\section*{Silicon--silicon bonds in hydrogenated silicon nitride: solution key}

\subsection*{Question}

A storage nitride SiN$_x$:H contains silicon, nitrogen and hydrogen. Every silicon atom has four bonds, every nitrogen atom three and every hydrogen atom one. There are no N--N bonds and no molecular hydrogen.

\begin{enumerate}
\item[(a)] Derive the density of Si--Si bonds from the densities of silicon atoms, nitrogen atoms, N--H bonds and Si--H bonds.
\item[(b)] Check the formula by counting the bonds of a small closed cluster.
\item[(c)] Determine how the Si--Si density responds to hydrogen on silicon and to hydrogen on nitrogen.
\item[(d)] Rewrite the result in terms of the N/Si ratio, the hydrogen fraction and the share of hydrogen bound to nitrogen.
\item[(e)] Find the largest N/Si ratio that the premises admit.
\item[(f)] Evaluate the result for a model LPCVD nitride whose hydrogen is mainly bound to nitrogen.
\end{enumerate}

\subsection*{Premises and notation}

Square brackets denote numbers per volume. Thus $[\mathrm{Si}]$, $[\mathrm{N}]$ and $[\mathrm{H}]$ are atomic densities, while $[\mathrm{Si{-}Si}]$, $[\mathrm{Si{-}N}]$, $[\mathrm{Si{-}H}]$ and $[\mathrm{N{-}H}]$ are bond densities. A nitrogen atom that carries two hydrogen atoms therefore contributes two N--H bonds. The premises are as follows.

\begin{enumerate}
\item The atoms present are Si, N and H, with coordination numbers 4, 3 and 1. There are no dangling bonds.
\item Each bond joins two atoms and uses one valence of each.
\item There are no N--N bonds and no H--H bonds.
\item The volume considered is a periodic cell or a closed cluster, so no bond is cut at its boundary.
\end{enumerate}

Three elements allow six kinds of bond between pairs. Premise 3 removes N--N and H--H. The four kinds that remain are Si--Si, Si--N, Si--H and N--H.

A Si--Si bond is called a defect here because it is absent from the reference network in which every silicon valence ends on nitrogen. The derivation counts these bonds. It assigns them no trap energy and no charge state.

\subsection*{(a) The bond balance}

The method is to count bond ends. Each silicon atom supplies four ends, so the density of ends on silicon is $4[\mathrm{Si}]$. The same ends can be counted bond by bond. A Si--Si bond has both of its ends on silicon and counts twice. A Si--N bond and a Si--H bond each have one end on silicon and count once. An N--H bond has none. The two counts agree:
\begin{equation}
4[\mathrm{Si}] = 2[\mathrm{Si{-}Si}] + [\mathrm{Si{-}N}] + [\mathrm{Si{-}H}].
\label{eq:si}
\end{equation}

Each nitrogen atom supplies three ends. Since N--N bonds are absent, each of these ends belongs to a Si--N bond or to an N--H bond, and each such bond has one end on nitrogen:
\begin{equation}
3[\mathrm{N}] = [\mathrm{Si{-}N}] + [\mathrm{N{-}H}].
\label{eq:n}
\end{equation}

Equation (\ref{eq:n}) gives the density of Si--N bonds,
\begin{equation}
[\mathrm{Si{-}N}] = 3[\mathrm{N}] - [\mathrm{N{-}H}].
\label{eq:sin}
\end{equation}
Inserting this into equation (\ref{eq:si}) yields
\begin{equation}
4[\mathrm{Si}] = 2[\mathrm{Si{-}Si}] + 3[\mathrm{N}] - [\mathrm{N{-}H}] + [\mathrm{Si{-}H}].
\end{equation}
The terms other than $2[\mathrm{Si{-}Si}]$ are moved to the left, and the equation is divided by two:
\begin{equation}
[\mathrm{Si{-}Si}] = \frac{4[\mathrm{Si}] - 3[\mathrm{N}] + [\mathrm{N{-}H}] - [\mathrm{Si{-}H}]}{2}.
\label{eq:main}
\end{equation}
This is the hydrogen-corrected bond balance.

The solution is unique. For given atomic densities and given hydrogen bonds, equations (\ref{eq:si}) and (\ref{eq:n}) are two linear equations for $[\mathrm{Si{-}Si}]$ and $[\mathrm{Si{-}N}]$. Their coefficient matrix has rows $(2,1)$ and $(0,1)$ and determinant 2, which is not zero. The arrangement of the atoms therefore does not enter: two networks with the same four densities on the right of equation (\ref{eq:main}) have the same density of Si--Si bonds.

Hydrogen obeys a balance of its own. Each hydrogen atom has one bond, which ends on silicon or on nitrogen, so
\begin{equation}
[\mathrm{H}] = [\mathrm{Si{-}H}] + [\mathrm{N{-}H}].
\label{eq:h}
\end{equation}

\subsection*{(b) Check by direct counting}

The balance holds for numbers as well as for densities, because both sides can be multiplied by the volume. Take the closed chain cluster
\begin{equation}
\mathrm{H_3Si{-}SiH_2{-}NH{-}SiH_3}.
\end{equation}
Each silicon atom has four bonds, the nitrogen atom has three, and N--N and H--H bonds are absent, so the premises hold. The cluster has 3 silicon atoms, 1 nitrogen atom, 1 N--H bond and $3+2+3=8$ Si--H bonds. Equation (\ref{eq:main}) gives
\begin{equation}
\frac{4\cdot 3 - 3\cdot 1 + 1 - 8}{2} = 1,
\end{equation}
and the chain does contain one Si--Si bond. Interchanging the signs of the two hydrogen terms would give 8 instead, so the cluster tests these signs.

\subsection*{(c) The two effects of hydrogen}

Let $[\mathrm{Si}]$ and $[\mathrm{N}]$ be fixed. A change $\delta$ in the densities of hydrogen bonds then changes equation (\ref{eq:main}) by
\begin{equation}
\delta[\mathrm{Si{-}Si}] = \frac{1}{2}\,\delta[\mathrm{N{-}H}] - \frac{1}{2}\,\delta[\mathrm{Si{-}H}].
\label{eq:delta}
\end{equation}
Each additional hydrogen atom on silicon lowers the number of Si--Si bonds by one half. Each additional hydrogen atom on nitrogen raises it by one half.

The halves become whole numbers when hydrogen atoms are added in pairs. The following lines are balances between an initial and a final network and make no statement about a reaction path. If both atoms end on silicon, one Si--Si bond is replaced by two Si--H bonds:
\begin{equation}
\mathrm{Si{-}Si} + 2\,\mathrm{H} \;\rightarrow\; 2\,\mathrm{Si{-}H}.
\label{eq:e1}
\end{equation}
If both atoms end on nitrogen, two Si--N bonds are opened. The two nitrogen valences take up the hydrogen atoms. The two silicon valences, which lie on different silicon atoms, join to restore full coordination:
\begin{equation}
2\,\mathrm{Si{-}N} + 2\,\mathrm{H} \;\rightarrow\; 2\,\mathrm{N{-}H} + \mathrm{Si{-}Si}.
\label{eq:e2}
\end{equation}
Hydrogen on nitrogen thus occupies a valence that would otherwise bind silicon, and the silicon valence left over ends on another silicon atom.

Subtracting balance (\ref{eq:e2}) from balance (\ref{eq:e1}) and dividing by two describes the transfer of one hydrogen atom from nitrogen to silicon:
\begin{equation}
\mathrm{N{-}H} + \mathrm{Si{-}Si} \;\rightarrow\; \mathrm{Si{-}N} + \mathrm{Si{-}H}.
\label{eq:e3}
\end{equation}
The transfer removes one whole Si--Si bond. Equation (\ref{eq:delta}) gives the same: with $\delta[\mathrm{N{-}H}]=-1$ and $\delta[\mathrm{Si{-}H}]=+1$ per transferred atom, the change is $-\frac{1}{2}-\frac{1}{2}=-1$.

A measurement of total hydrogen alone consequently does not fix the correction. Its sign depends on where the hydrogen is bound.

\subsection*{(d) Result in terms of composition}

Let $n=[\mathrm{Si}]+[\mathrm{N}]+[\mathrm{H}]$ be the total atomic density, $x=[\mathrm{N}]/[\mathrm{Si}]$ the N/Si ratio, $y=[\mathrm{H}]/n$ the atomic fraction of hydrogen, and $f=[\mathrm{N{-}H}]/[\mathrm{H}]$ the share of hydrogen bound to nitrogen. Silicon and nitrogen together have the density $(1-y)n$, and this equals $(1+x)[\mathrm{Si}]$. Hence
\begin{equation}
[\mathrm{Si}] = \frac{(1-y)\,n}{1+x}, \qquad [\mathrm{N}] = \frac{x(1-y)\,n}{1+x}.
\label{eq:comp}
\end{equation}
The definition of $f$ and equation (\ref{eq:h}) give
\begin{equation}
[\mathrm{N{-}H}] = f y n, \qquad [\mathrm{Si{-}H}] = (1-f)\,y n,
\label{eq:hyd}
\end{equation}
and the difference of these two densities is $(2f-1)yn$. Inserting equations (\ref{eq:comp}) and (\ref{eq:hyd}) into equation (\ref{eq:main}) yields
\begin{equation}
[\mathrm{Si{-}Si}] = \frac{n}{2}\left[\frac{(1-y)(4-3x)}{1+x} + (2f-1)\,y\right].
\label{eq:frac}
\end{equation}

The second term is the hydrogen correction. It is positive for $f>\frac{1}{2}$, zero for $f=\frac{1}{2}$ and negative for $f<\frac{1}{2}$. At the ratio $x=\frac{4}{3}$ the first term vanishes and $[\mathrm{Si{-}Si}]=(2f-1)yn/2$. A film with this ratio therefore contains Si--Si bonds whenever more than half of its hydrogen is bound to nitrogen.

The sensitivity to the N/Si ratio follows by differentiation at fixed $n$, $y$ and $f$. The quotient rule gives
\begin{equation}
\frac{d}{dx}\,\frac{4-3x}{1+x} = \frac{-3(1+x)-(4-3x)}{(1+x)^2} = -\frac{7}{(1+x)^2},
\end{equation}
and therefore
\begin{equation}
\frac{\partial[\mathrm{Si{-}Si}]}{\partial x} = -\frac{7(1-y)\,n}{2(1+x)^2}.
\label{eq:slope}
\end{equation}

\subsection*{(e) The largest admissible N/Si ratio}

A bond density cannot be negative. Multiplying the bracket in equation (\ref{eq:frac}) by the positive number $1+x$ turns $[\mathrm{Si{-}Si}]\ge 0$ into
\begin{equation}
(1-y)(4-3x) + (2f-1)\,y\,(1+x) \ge 0.
\end{equation}
Collecting the terms in $x$ gives
\begin{equation}
x\left[3(1-y)-(2f-1)y\right] \le 4(1-y)+(2f-1)y.
\end{equation}
Since $2f-1\le 1$, the bracket is at least $3-4y$, which is positive for $y<\frac{3}{4}$. Under this condition one may divide by it:
\begin{equation}
x \le x_{\max} = \frac{4(1-y)+(2f-1)y}{3(1-y)-(2f-1)y}.
\label{eq:xmax}
\end{equation}
Subtracting $\frac{4}{3}$ and using the common denominator leaves
\begin{equation}
x_{\max}-\frac{4}{3} = \frac{7(2f-1)\,y}{3\left[3(1-y)-(2f-1)y\right]}.
\end{equation}
Hydrogen that is mainly bound to nitrogen thus raises the limit above $\frac{4}{3}$, and hydrogen mainly bound to silicon lowers it. Equation (\ref{eq:sin}) adds the second necessary condition $[\mathrm{N{-}H}]\le 3[\mathrm{N}]$. If measured densities violate either condition, then at least one premise fails or the data are in error.

\subsection*{(f) Numerical illustration}

The model LPCVD nitride contains 3 atomic percent hydrogen, so $y=0.03$. The other parameters are assumed: a share $f=0.9$ of the hydrogen bound to nitrogen, an N/Si ratio $x=1.3$ and a total atomic density $n=90\ \mathrm{nm^{-3}}$. The results below belong to this model.

Equations (\ref{eq:comp}) and (\ref{eq:hyd}) give the four input densities of the balance, and equation (\ref{eq:sin}) gives the density of Si--N bonds:

\begin{center}
\begin{tabular}{lr}
Quantity & Density ($\mathrm{nm^{-3}}$) \\
\hline
Silicon atoms & 37.96 \\
Nitrogen atoms & 49.34 \\
N--H bonds & 2.43 \\
Si--H bonds & 0.27 \\
Si--N bonds & 145.60 \\
\end{tabular}
\end{center}

The heavy-atom part of equation (\ref{eq:main}) is
\begin{equation}
\frac{4[\mathrm{Si}]-3[\mathrm{N}]}{2} = 1.90\ \mathrm{nm^{-3}},
\end{equation}
and the hydrogen correction is
\begin{equation}
\frac{[\mathrm{N{-}H}]-[\mathrm{Si{-}H}]}{2} = 1.08\ \mathrm{nm^{-3}}.
\end{equation}
Their sum is the density of Si--Si bonds,
\begin{equation}
[\mathrm{Si{-}Si}] = 2.98\ \mathrm{nm^{-3}}.
\end{equation}
Omitting the hydrogen terms would thus underestimate the density by a factor of 1.57. The share of silicon valences that end on silicon is $2[\mathrm{Si{-}Si}]/(4[\mathrm{Si}])$, or 3.92 percent.

The location of the hydrogen can be tested at unchanged composition. If the shares on nitrogen and silicon are interchanged, the correction changes sign and the density falls to 0.82 $\mathrm{nm^{-3}}$.

The limit of equation (\ref{eq:xmax}) is $x_{\max}=1.353$, which lies above the assumed ratio, so the density of Si--Si bonds is positive as required. For an assumed error of 0.01 in the N/Si ratio, equation (\ref{eq:slope}) gives, to first order, an error of magnitude 0.58 $\mathrm{nm^{-3}}$ in the density of Si--Si bonds.

The density of Si--Si bonds from equation (\ref{eq:frac}) is plotted against the N/Si ratio for the shares $f=0.9$, $\frac{1}{2}$ and $0.1$, with $y=0.03$ and $n=90\ \mathrm{nm^{-3}}$ held fixed. It falls with $x$ on all three curves, and at a given ratio it is higher when more of the hydrogen is bound to nitrogen. Each curve reaches zero at its own $x_{\max}$, and the negative values beyond that point are excluded by the premises.

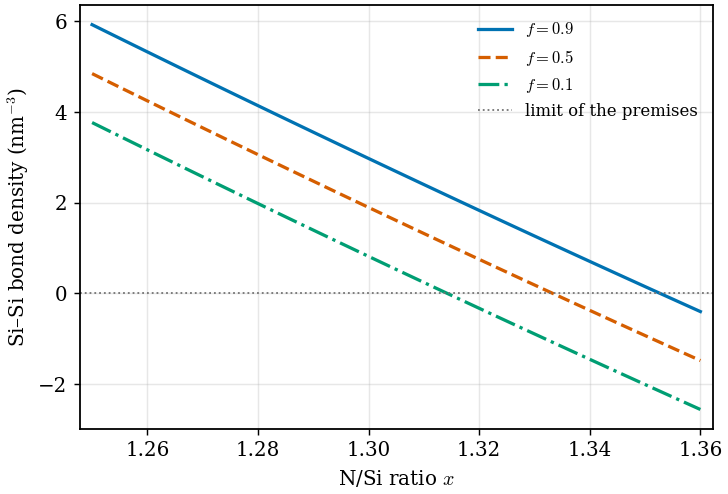

